Irregular sampling after polishing: what if the gaps are not independent?

Summary

Lots leave a polishing tool in sequence, and some of them are inspected. A persistent shift makes every lot bad from some lot onward. For independent gaps between inspections, the mean number of bad lots up to detection is

X₀ = (E[G²]/E[G] + 1)/2 + E[G](1−P)/P.   (1)

This page drops the independence of the gaps. Their covariances then add a term that vanishes at P = 1. If one lot is drawn at random from each block of m lots, this term is −(1−P)(m²−1)/(12m) lots, and it removes the fraction 1−P of the charge that (1) makes for gap scatter.

1. Conventions and premises

• Gap Gₙ is the number of lots after one inspected lot, up to and including the next inspected lot. Its smallest value is 1.
• The exposure X counts bad lots from the first bad one up to and including the lot on which the shift is detected.
• The first bad lot is equally likely to be any lot of a long run, whatever the inspection schedule.
• An inspected bad lot is recognised with probability P, where 0 < P ≤ 1, independently of earlier inspections and of the schedule. Write q = 1−P.
• Inspection results before detection do not alter the schedule.
• The gaps form a stationary, ergodic sequence with finite E[G²]. Write g = E[G] and Cₖ = Cov(Gₙ, Gₙ₊ₖ), so that C₀ is the variance and CV² = C₀/g².

Independence of the gaps is not on this list. It is the assumption under study.

2. Derivation up to the point where independence enters

Suppose the first bad lot lies in gap n. Counted to the end of the gap, the wait for the first inspection is 1, 2, …, or Gₙ lots, depending on the position of the first bad lot. Summed over all positions, these waits give Gₙ(Gₙ+1)/2.

If the first k inspections all miss, which has probability qᵏ, the whole of gap n+k is added to the exposure. This holds for each of the Gₙ possible starting lots. The exposures of all starting lots in gap n therefore sum, on average over the inspection results, to

Gₙ(Gₙ+1)/2 + Gₙ Σₖ qᵏ Gₙ₊ₖ,   k = 1, 2, 3, …

The mean exposure per starting lot is the average of this quantity over the gaps, divided by the average number of lots per gap. By the ergodic theorem both averages become expectations in a long run:

X = (E[G²]/g + 1)/2 + (1/g) Σₖ qᵏ E[GₙGₙ₊ₖ].   (2)

The series converges, because E[GₙGₙ₊ₖ] ≤ E[G²] by the Cauchy–Schwarz inequality and q < 1.

The first term of (2) contains the length bias: a long gap offers more starting lots than a short one. It involves a single gap, so it needs no statement about how gaps are related.

Independence enters in the second term. It replaces E[GₙGₙ₊ₖ] by g², and the geometric series Σₖ qᵏ = q/P then turns (2) into (1).

3. The correction

Without independence, E[GₙGₙ₊ₖ] = g² + Cₖ. Equation (2) becomes

X = X₀ + (1/g) Σₖ qᵏ Cₖ.   (3)

The first correction is the term from neighbouring gaps, qC₁/g. It has a direct reading. The gap that contains the first bad lot is chosen with a weight proportional to its length, so the mean of the next gap is E[GₙGₙ₊₁]/g = g + C₁/g. That next gap is added to the exposure with probability q.

If long gaps tend to be followed by short ones, C₁ is negative and the first correction lowers the exposure. If long gaps cluster, C₁ is positive and it raises the exposure.

4. Random selection after polishing: two schemes

"Inspect one lot in m at random" can mean two different things.

Scheme A, lot by lot. Each lot is selected independently with probability 1/m. The gaps are independent and geometric, with g = m and E[G²] = 2m² − m. Equation (1) applies without correction and gives X = m/P.

Scheme B, block by block. The sequence is divided into blocks of m lots, and one lot is drawn from each block, with equal chances and independently of the other blocks. Let Uₙ be the position of the selected lot in block n, from 1 to m. Then

Gₙ = m + Uₙ₊₁ − Uₙ.

The position has variance (m²−1)/12. Two independent positions enter each gap, so

g = m,   C₀ = (m²−1)/6.

Neighbouring gaps share the position Uₙ₊₁, which lengthens one and shortens the other:

C₁ = −(m²−1)/12,   Cₖ = 0 for k ≥ 2.

The correlation of neighbouring gaps is C₁/C₀ = −1/2. The series in (3) ends after its first term, so the first correction is here the whole correction:

X − X₀ = −(1−P)(m²−1)/(12m).   (4)

In (1), gap scatter contributes C₀/(2g) = (m²−1)/(12m). Adding (4) leaves P times this amount:

X = (m+1)/2 + m(1−P)/P + P(m²−1)/(12m).   (5)

5. The same result by counting lots

Equation (5) can be obtained without gaps, which checks both the sign and the factor of the correction.

First let a shift begin with the first lot of a block, and call its mean exposure T. The t-th lot of the block is reached undetected with probability 1 − P(t−1)/m. The whole block passes undetected with probability 1−P, after which the situation repeats. Hence

T = m − P(m−1)/2 + (1−P)T,   so   T = m/P − (m−1)/2.

Now let the first bad lot be one of the last r lots of its block, with exactly r lots remaining including itself. This block contributes r − Pr(r−1)/(2m) lots on average. The shift survives into the next block with probability 1 − Pr/m and then has mean exposure T.

All r from 1 to m are equally likely. The mean of r is (m+1)/2 and the mean of r(r−1) is (m²−1)/3, which gives

X = (m+1)/2 − P(m²−1)/(6m) + [1 − P(m+1)/(2m)] T.

Inserting T, the product on the right becomes m/P − m + P(m²−1)/(4m). Since 1/4 − 1/6 = 1/12, the sum is (5).

6. How large is it?

Take blocks of m = 10 lots and an assumed recognition probability P = 0.4. All schedules below inspect one lot in 10 on average. The mean exposures are:

• Equal gaps: 20.500 lots
• Scheme B, with the gap covariance, from (5): 20.830 lots
• Scheme B, gaps wrongly treated as independent, from (1): 21.325 lots
• Scheme A, lot by lot: 25.000 lots

The correction lowers the exposure of scheme B by 0.495 lots, or 2.3 % of the value from (1). The gap after the one containing the first bad lot has a mean of 9.175 lots instead of 10.

The correction matters more when schedules are compared. Relative to equal gaps, (1) charges scheme B 0.825 lots for its randomness. The charge from (5) is 0.330 lots. Assuming independence thus overstates the price of random selection within blocks by a factor 1/P, here 2.5.

Equation (4) also bounds the effect for every block length and every P: the correction is smaller in size than m/12 lots. At P = 1 it vanishes, because the first inspection ends the exposure and no second gap is used.

Equation (1), which treats the gaps as independent, is compared with (5), which includes their covariance, by plotting the excess of each over equal gaps against P for scheme B with m = 10 lots. The charge from (1) is the same at every P, whereas the charge from (5) grows in proportion to P and reaches it only at P = 1. The vertical distance between the lines is the size of the correction (4).

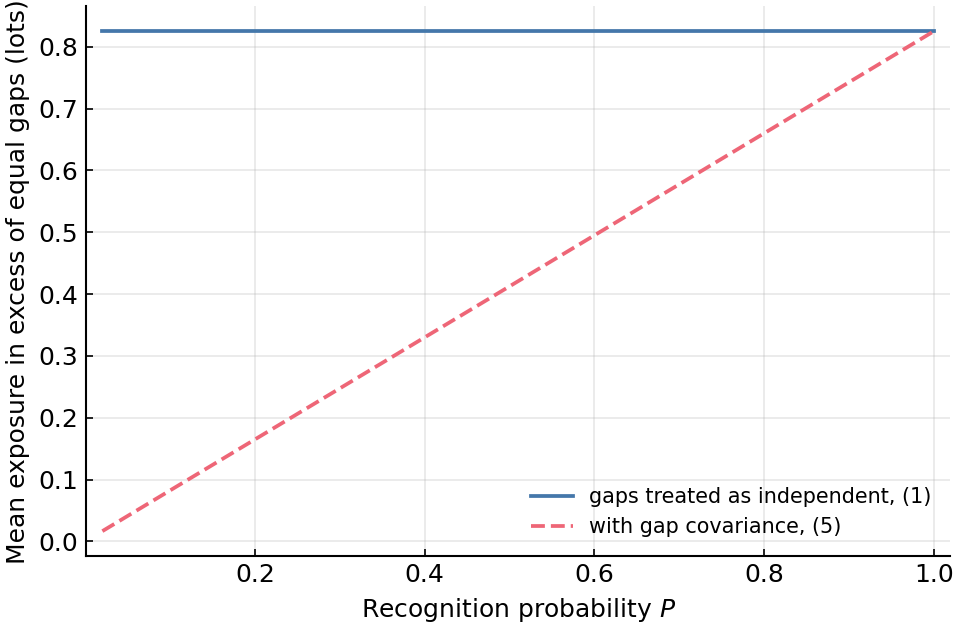

7. A case with the opposite sign

Consider a model schedule with two gap lengths, g−d and g+d, equally frequent. Each gap repeats the length of the previous one with probability (1+ρ)/2, where −1 < ρ < 1. Then Cₖ = ρᵏd², and (3) gives

X − X₀ = (d²/g) qρ/(1−qρ).

For g = 10 lots, P = 0.4, and assumed values d = 4 lots and ρ = 0.5, the exposure rises by 0.686 lots. The neighbouring-gap term supplies 0.480 lots of this, and the later gaps supply the rest. An independent sequence with the same two lengths has the same gap histogram but lacks this increase. A histogram of gaps therefore does not determine the exposure when P < 1; the order of the gaps is needed too.

8. Are equal gaps still best?

Yes, under the premises of section 1 and for a whole-number mean gap g. By (3), the excess over equal gaps is

ΔX = (C₀/2 + Σₖ qᵏCₖ)/g.

To find its sign, set Dₙ = Gₙ − g and Zₙ = Dₙ + qDₙ₊₁ + q²Dₙ₊₂ + …, so that Zₙ − Dₙ = qZₙ₊₁. Taking variances on both sides gives

Var Z − 2 Cov(Dₙ, Zₙ) + C₀ = q² Var Z.

Since Cov(Dₙ, Zₙ) = C₀ + Σₖ qᵏCₖ, it follows that

ΔX = (1−q²) Var Z/(2g) ≥ 0.

Equality requires Var Z = 0. Every Zₙ is then zero, hence every Dₙ is zero, and all gaps are equal.

Dropping independence therefore changes the price of gap scatter but not the best schedule at a fixed inspection rate. With independent gaps the price is g·CV²/2. With one random lot per block it is P·g·CV²/2.